IDEAL GAS IN HARMONIC AND POWER-LAW TRAPS
With an Ioffe trap for atomic hydrogen as the worked case

1. STATEMENT

Premises. N identical atoms of mass m move in a potential U(r) whose minimum is U = 0. They do not interact, apart from collisions that keep the gas in equilibrium at temperature T. They stay in one internal state, none escapes, and classical statistics with the factor 1/N! applies. N is large, so that ln N! is replaced by N ln N − N.

Symbols. k is the Boltzmann constant, h the Planck constant, ħ = h/2π, and
 λ = h/√(2πmkT) the thermal wavelength,
 V_e = ∫ exp(−U/kT) d³r the effective volume, taken to be finite,
 n₀ = N/V_e the peak density, found where U = 0,
 D = n₀λ³ the peak phase-space density,
 g = d ln V_e/d ln T the trap exponent, taken with the trap held fixed.

Any such trap.
 (1) z₁ = V_e/λ³
 (2) E = (3/2 + g) NkT
 (3) S/Nk = 5/2 + g − ln D
 (4) In a slow change of the trap without heat exchange, D is multiplied by exp(Δg).

Power-law trap. For U = Σ ε_i |x_i/a_i|^(s_i), with i = 1, 2, 3 and all ε_i, a_i, s_i positive, g is the constant γ = Σ 1/s_i. Hence z₁ ∝ T^(3/2+γ), and the heat capacity of the gas in the fixed trap is C = (3/2 + γ)Nk. In a slow change of the trap without heat exchange, D stays as it was if the exponents are fixed and only ε_i or a_i change; if the exponents change, D is multiplied by exp(Δγ).

 Harmonic, all s_i = 2: γ = 3/2, E = 3NkT, D = N(ħω/kT)³ with ω³ = ω_x ω_y ω_z.
 Linear, all s_i = 1: γ = 3, E = (9/2)NkT.
 Box, all s_i → ∞: γ → 0, E → (3/2)NkT, V_e → 8a₁a₂a₃.

Ioffe trap. With ρ the distance from the axis and z the position along it, the model potential is
 (5) U = √(α²ρ² + (θ + βz²)²) − θ, with α, β > 0 and θ ≥ 0.
It belongs to an atom whose magnetic moment has constant magnitude μ and stays antiparallel to a field of magnitude √((B′ρ)² + (B₀ + B″z²/2)²). Then α = μB′, β = μB″/2, and θ = μB₀ is the bias energy. Energies are counted from the bottom of the trap. For this potential
 (6) V_e = 2π^(3/2) (kT)^(3/2) (θ + 3kT/2) / (α²√β)
 (7) g = 3/2 + y, with y = (3kT/2)/(θ + 3kT/2)
 (8) C = (3 + 2y − y²) Nk at fixed trap.

2. THE TASK

Atomic hydrogen, of mass 1.008 amu, is held in an Ioffe trap. There are N = 10¹² atoms at T₁ = 0.01 K. The trap is a model with assumed parameters α/k = 10 K/m, β/k = 4 K/m² and an initial bias θ₁/k = 0.06 K. The bias is lowered slowly and without heat exchange to an assumed final value θ₂/k = 0.0006 K, while α and β stay fixed. Wanted are the final temperature and the factor by which D changes.

3. A WRONG ATTEMPT

The four lines of this section lead to a wrong answer.

 (W1) The cloud has peak density n₀, so it fills a volume V_e = N/n₀.
 (W2) A monatomic ideal gas in this volume obeys PV_e = NkT and has C = (3/2)Nk. Its energy therefore changes by dE = (3/2)Nk dT, and the work done on it is −P dV_e.
 (W3) Without heat exchange, (3/2)Nk dT = −NkT dV_e/V_e, so T^(3/2) V_e is constant.
 (W4) Since λ³ ∝ T^(−3/2), D = Nλ³/V_e is constant too.

With V_e from (6), line W3 makes T³(θ + 3kT/2) the same before and after. Solving for the final temperature gives

 WRONG ANSWER: T₂ = 0.0149 K, and D is multiplied by 1.

4. THE SYMPTOM

Apply the same lines to a trap that is not changed at all, and warm the gas by dT. Nothing outside the gas moves, so no work is done. The heat capacity in W2 then gives

 heat = (3/2) Nk dT.

Yet V_e grows with temperature, by dV_e/V_e = g dT/T. If −P dV_e is the work done on the gas, as W2 also says, the heat is

 dE + P dV_e = (3/2 + g) Nk dT.

One process has received two different heats. In the initial trap the coefficients of Nk dT are 3/2 and 3.20. They agree if g = 0, as for the box, but (7) gives g > 3/2 in the Ioffe trap.

5. THE FAULTY LINE

The faulty line is W2. The relation PV_e = NkT can be read as a true identity, because the peak pressure is n₀kT and V_e = N/n₀. What fails is the use of V_e as the volume of a container. It is not set from outside: it depends on T as well as on the trap, so −P dV_e is not the work. The energy in W2 is kinetic energy alone and omits the potential energy gNkT.

The two faults partly cancel. Let d ln V_e be the full change of ln V_e, from both temperature and bias. The part caused by the bias alone is d ln V_e − g d ln T, and section 6 shows that the work done on the gas is −NkT times this part. The correct energy balance without heat exchange is therefore

 (3/2)Nk dT + gNk dT + NkT dg = −NkT (d ln V_e − g d ln T).

The terms gNk dT and NkT g d ln T are equal and drop out. What remains is

 (9) (3/2) d ln T + d ln V_e + dg = 0.

Line W3 is (9) without dg. The attempt thus gives the correct adiabat when g does not change, for instance when a harmonic trap is slowly made stiffer or softer. It goes wrong when the shape of the trap, as measured by g, changes.

6. THE MENDED DERIVATION

Partition function. The one-atom sum over phase space is

 z₁ = h⁻³ ∫ d³p exp(−p²/2mkT) ∫ d³r exp(−U/kT).

The momentum integral is (2πmkT)^(3/2), which gives (1). For N atoms Z = z₁^N/N!, and the free energy F = −kT ln Z becomes

 F = −NkT [ln(V_e/Nλ³) + 1] = −NkT (1 − ln D).

Entropy and energy. At fixed trap, ln(V_e/λ³) has the logarithmic temperature derivative g + 3/2. Therefore

 S = −∂F/∂T = Nk (1 − ln D) + Nk (3/2 + g),

which is (3). Then E = F + TS = (3/2 + g)NkT, which is (2). The kinetic part is (3/2)NkT, so the mean potential energy per atom is gkT.

Slow change. If the gas stays in equilibrium and exchanges no heat, S is constant. With N fixed, (3) gives ln D = 5/2 + g − S/Nk, so ln D changes by Δg. This is (4).

Power-law trap. The integral for V_e is a product of three factors. In each, the substitution q = (ε/kT)(x/a)^s for x > 0 gives

 ∫ exp(−ε|x/a|^s/kT) dx = 2a (kT/ε)^(1/s) Γ(1 + 1/s),

where x runs over the whole line. Each factor contributes 1/s to g, so g = γ. As s → ∞ at fixed ε, a and T, the factor tends to 2a, which gives the box entry in section 1.

Harmonic trap. Here ε_i/a_i² = mω_i²/2, and the three Gaussian integrals give V_e = (2πkT/m)^(3/2)/ω³. Hence

 D = N ω³ (m/2πkT)^(3/2) h³/(2πmkT)^(3/2) = N (ħω/kT)³.

Ioffe trap. The potential (5) is not a sum of separate terms in x, y and z, so V_e is integrated directly. Put w = θ + βz² and u = √(α²ρ² + w²). At fixed z, ρ dρ = u du/α², and the integral over the plane is

 (2π/α²) e^(θ/kT) ∫_w^∞ u e^(−u/kT) du = (2πkT/α²) (kT + θ + βz²) e^(−βz²/kT).

The Gaussian integral over z has the value √(πkT/β), and the Gaussian mean of βz² is kT/2. Together they give (6). Its logarithmic temperature derivative is

 3/2 + (3kT/2)/(θ + 3kT/2),

which is (7). Since T dy/dT = y(1 − y), differentiating E = (3 + y)NkT gives C/Nk = 3 + y + y(1 − y), which is (8).

For kT/θ → 0, g tends to 3/2, the value of the harmonic trap. At θ = 0 it is 5/2. Between two finite biases g therefore changes by less than 1, and by (4) lowering the bias slowly and without heat exchange multiplies D by less than e.

Work. When the bias changes by dθ, the work done on the gas is N⟨∂U/∂θ⟩ dθ, where the brackets denote the thermal mean. Differentiating V_e under the integral gives

 ⟨∂U/∂θ⟩ = −kT ∂ln V_e/∂θ = −kT/(θ + 3kT/2).

The first equality is the work used in section 5. The mean is negative, so lowering the bias does positive work on the gas, measured from the moving trap bottom.

The adiabat. Constant S in (3), with V_e from (6), means that

 (10) T³ (θ + 3kT/2) exp(y) is constant.

The constant factor exp(3/2) has been dropped. At fixed θ the product grows with T from zero without bound, so (10) has one solution for the final temperature.

Numbers. At the start y₁ = 0.200 and g₁ = 1.70. Solving (10) gives

 CORRECT ANSWER: T₂ = 0.0122 K, with y₂ = 0.968 and g₂ = 2.47, and D is multiplied by exp(g₂ − g₁) = 2.16.

The peak phase-space density rises from 1.26 × 10⁻⁶ to 2.71 × 10⁻⁶. Both values are far below 1, in keeping with classical statistics.

7. SIZE OF THE ERROR

All values in this section belong to the model trap of section 2.

How does the error in the final temperature depend on how far the bias is lowered? The plot shows T₂ from line W3 and from (10) against the final bias θ₂/k, with the initial values T₁ = 0.01 K and θ₁/k = 0.06 K held fixed. The curves meet at the right, where the bias is unchanged, and the wrong temperature rises further and further above the correct one as the final bias is made smaller.

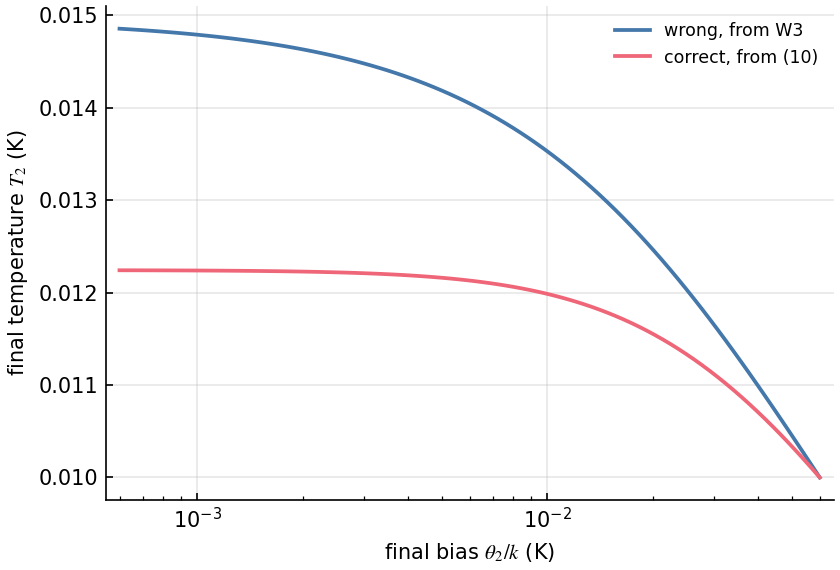

Final temperature
 wrong: 0.0149 K
 correct: 0.0122 K
 The wrong value is too high by 21.3 percent.

Factor on the peak phase-space density
 wrong: 1
 correct: 2.16
 The attempt misses the whole gain.

Work done on the gas, in units of NkT₁
 wrong: (3/2)(T₂/T₁ − 1) = 0.728, with the wrong T₂
 correct: (3 + y₂)T₂/T₁ − (3 + y₁) = 1.66
 The wrong work is less than half the correct one, although the wrong temperature is higher. The attempt leaves out the energy stored in the trap potential.

Heat capacity at fixed trap, in units of Nk
 wrong: 3/2 in both traps
 correct: 3.36 at the start and 4.00 at the end, from (8)
 A small warming of the gas in the initial trap takes 2.24 times the heat that the attempt predicts.

Entropy
 By (3), a gas in the final trap at the wrong temperature would have the old D but a larger g. Its entropy would exceed the initial entropy by 0.774 Nk. The wrong end state therefore cannot be reached by the slow change without heat exchange that the task prescribes.